# Nuclear straggling from the reduced stopping curve

The nuclear stopping cross section $S$ gives the mean energy that an implanted ion loses to target atoms. The straggling cross section $W$ gives the spread of that loss. Under Lindhard scaling, the stopping curve from zero energy up to the ion energy determines $W$. The problems below derive this sum rule and apply it to Sb ions in a model Ge target.

**Premises and conventions.** An ion of mass $M_1$ and kinetic energy $E$ meets target atoms of mass $M_2$ at rest. Collisions are elastic, binary, non-relativistic and independent, and impact parameters are random, so channelling is excluded. The energy transfer $T$ runs from 0 to

$$T_m=\gamma E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.$$

The reduced energy is $\varepsilon=kE$, where $k$ depends on the ion–target pair but not on $E$. With a screening length $a$ that is also independent of energy, Lindhard scaling states

$$d\sigma=\pi a^2\,\frac{f(\sqrt t)}{2t^{3/2}}\,dt,\qquad t=\varepsilon^2\frac{T}{T_m}.$$

The function $f\ge 0$ is the same at all energies. It is continuous for positive argument and integrable down to zero. The moments are

$$S=\int T\,d\sigma,\qquad W=\int T^2\,d\sigma .$$

## Problem 1: Stopping as an integral of $f$

Express $S$ through $f$, and identify the reduced stopping $s_n(\varepsilon)$ defined by $S=\pi a^2\gamma E\,s_n(\varepsilon)/\varepsilon$.

**Solution.** Insert $T=\gamma E\,t/\varepsilon^2$:

$$S=\frac{\pi a^2\gamma E}{\varepsilon^2}\int_0^{\varepsilon^2}\frac{f(\sqrt t)}{2\sqrt t}\,dt .$$

Set $x=\sqrt t$, so that $dt=2x\,dx$. The integral becomes $\int_0^\varepsilon f(x)\,dx$. Comparison with the definition gives

$$s_n(\varepsilon)=\frac1\varepsilon\int_0^\varepsilon f(x)\,dx .$$

Differentiating $\varepsilon s_n(\varepsilon)$ recovers the scattering function:

$$f(x)=\frac{d}{dx}\left[x\,s_n(x)\right].$$

The stopping curve therefore contains the same information as $f$.

## Problem 2: Straggling as an integral of $f$

Find the corresponding expression for $W$.

**Solution.** The factor $T^2$ contributes $(\gamma E)^2t^2/\varepsilon^4$. Hence

$$W=\frac{\pi a^2(\gamma E)^2}{\varepsilon^4}\int_0^{\varepsilon^2}\frac{\sqrt t}{2}\,f(\sqrt t)\,dt .$$

With $x=\sqrt t$, the measure is $\tfrac12\sqrt t\,dt=x^2dx$, and

$$W=\frac{\pi a^2(\gamma E)^2}{\varepsilon^4}\int_0^\varepsilon x^2f(x)\,dx .$$

Compared with the stopping integral, the weight $x^2$ shifts the emphasis towards large transfers.

## Problem 3: The sum rule

Eliminate $f$ from $W$.

**Solution.** Use $f=d(xs_n)/dx$ and integrate by parts:

$$\int_0^\varepsilon x^2\frac{d(xs_n)}{dx}\,dx=\Big[x^3s_n(x)\Big]_0^\varepsilon-2\int_0^\varepsilon x^2s_n(x)\,dx .$$

Since $f$ is integrable, $xs_n(x)=\int_0^x f(x')\,dx'$ tends to zero as $x\to0$. The lower boundary term $x^2\cdot xs_n(x)$ then vanishes as well. The result is

$$\boxed{W=\frac{\pi a^2(\gamma E)^2}{\varepsilon^4}\left[\varepsilon^3s_n(\varepsilon)-2\int_0^\varepsilon x^2s_n(x)\,dx\right]}$$

The integral involves reduced energies below $\varepsilon$, although $W$ refers to an ion at $\varepsilon$. This is possible because scaling makes one function $f$ serve all energies.

## Problem 4: A power law and two bounds

Define the ratio $\rho=W/(\gamma E\,S)$.

(a) Find $\rho$ for $s_n(x)=Cx^p$, with $C>0$ and $p>-1$.

(b) Bound $\rho$ when $s_n(x)\le s_n(\varepsilon)$ for every $x$ between 0 and $\varepsilon$.

**Solution.** Dividing the sum rule by $\gamma E\,S$ gives

$$\rho=1-\frac{2}{\varepsilon^3s_n(\varepsilon)}\int_0^\varepsilon x^2s_n(x)\,dx .$$

(a) The integral is $C\varepsilon^{p+3}/(p+3)$, so

$$\rho=1-\frac{2}{p+3}=\frac{p+1}{p+3}.$$

Two power laws with equal stopping at $\varepsilon$ but different $p$ have different straggling. The value of $S$ at one energy therefore does not fix $W$; the curve below that energy is needed too.

(b) Replacing $s_n(x)$ by its upper bound $s_n(\varepsilon)$ makes the integral at most $\varepsilon^3s_n(\varepsilon)/3$. Since $s_n\ge0$, the integral is also at least zero. Thus

$$\frac13\le\rho\le1 .$$

The lower bound is reached by constant reduced stopping, which is the case $p=0$ in part (a).

## Problem 5: The rule in laboratory energy

Rewrite the sum rule so that it uses $S(E)$ directly, without $a$ or $\varepsilon$.

**Solution.** Because $\varepsilon=kE$, the definition of $s_n$ gives

$$S(E)=\frac{\pi a^2\gamma}{k}\,s_n(kE).$$

The prefactor does not depend on energy, so $s_n(\varepsilon y)/s_n(\varepsilon)=S(yE)/S(E)$. Put $x=\varepsilon y$ in the expression for $\rho$ and multiply by $\gamma E\,S(E)$:

$$W(E)=\gamma E\left[S(E)-2\int_0^1y^2S(yE)\,dy\right].$$

For a nuclear stopping table that obeys the scaling, the two masses and the entries up to $E$ suffice. The table must contain nuclear stopping alone, since $S$ was defined by elastic transfers to target atoms.

## Problem 6: 150 keV Sb in a model Ge target

Calculate $S$, $W$ and $\rho$. Then find the mean and standard deviation of the nuclear energy loss in a thin layer with an areal density of 1 atom per nm².

Use $M_1=$ 120.9 amu, $M_2=$ 72.63 amu, $Z_1=$ 51 and $Z_2=$ 32. The target is treated as having a single atomic mass. The model takes the screening length and energy scale as

$$a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},\qquad
k=\frac{4\pi\varepsilon_0\,a\,M_2}{Z_1Z_2q^2(M_1+M_2)},$$

where $a_0$ is the Bohr radius, $q$ the elementary charge and $\varepsilon_0$ the vacuum permittivity. The assumed stopping curve is

$$s_n(x)=\frac{\ln(1+x)}{2(x+Ax^B)},$$

with assumed parameters $A=$ 0.1 and $B=$ 0.4. The numerical results belong to this model.

**Solution.** First check that the curve is admissible. It gives

$$xs_n(x)=\frac{\ln(1+x)}{2(1+Ax^{B-1})}.$$

For $A>0$ and $B<1$, the numerator rises with $x$ while the denominator falls. Thus $xs_n$ rises and $f$ is positive. As $x\to0$, $xs_n$ tends to zero, as Problem 3 requires.

The inputs to the sum rule are:

| Quantity | Value |
|---|---:|
| $\gamma$ | 0.938 |
| $T_m$ | 141 keV |
| $a$ | 0.00960 nm |
| $\varepsilon$ | 0.230 |
| $s_n(\varepsilon)$ | 0.362 |
| $\varepsilon^3s_n(\varepsilon)$ | 0.00440 |
| $2\int_0^\varepsilon x^2s_n(x)\,dx$ | 0.00288 |
| Bracket in the sum rule | 0.00153 |

The cross sections follow:

- $S=$ 64.2 eV nm²
- $W=$ 3.13 keV² nm²
- $\rho=$ 0.347

The ratio lies between the two bounds of Problem 4.

Compared with the value 1/3 for constant reduced stopping, the model's $\rho$ is larger at low ion energy and smaller at high energy. The plot shows $\rho$ against $E$ for Sb in the model Ge target, with $A=$ 0.1 and $B=$ 0.4 held fixed; the vertical line marks 150 keV. Where the curve lies below 1/3, the condition $s_n(x)\le s_n(\varepsilon)$ behind the lower bound no longer holds for every $x$ up to $\varepsilon$.

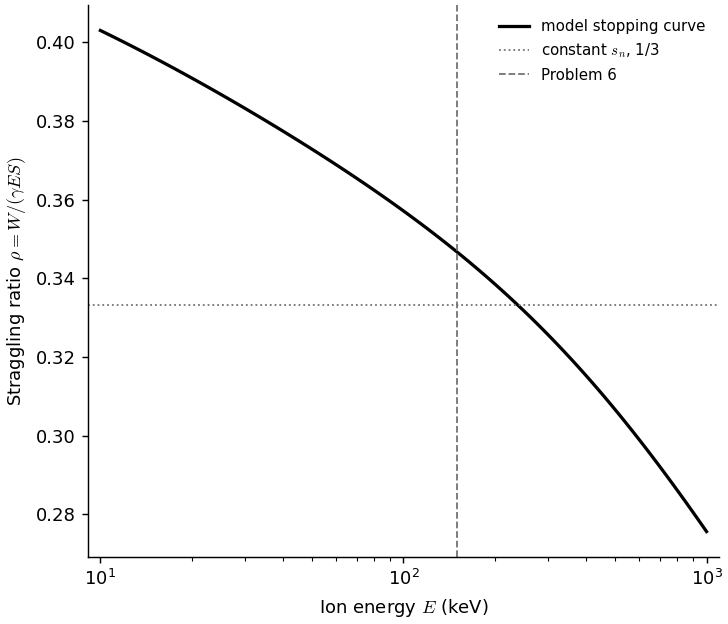

For the layer, take the cross section at its entrance-energy value throughout. Let $n$ be the areal density. The number of collisions with transfer between $T$ and $T+dT$ is then Poisson distributed with mean $n\,d\sigma$, and its variance is also $n\,d\sigma$. Each such collision removes $T$, so this interval adds $nT\,d\sigma$ to the mean loss and $nT^2d\sigma$ to the variance. Counts in separate intervals are independent, and summing over $T$ gives

$$\langle\Delta E\rangle=nS,\qquad \operatorname{Var}(\Delta E)=nW .$$

The mean nuclear loss is 64.2 eV, and the standard deviation is 1.77 keV. The standard deviation exceeds the mean in this layer. Their ratio is $\sqrt{W/n}/S$, so under the same fixed-cross-section premise it falls as $n^{-1/2}$ when the areal density increases.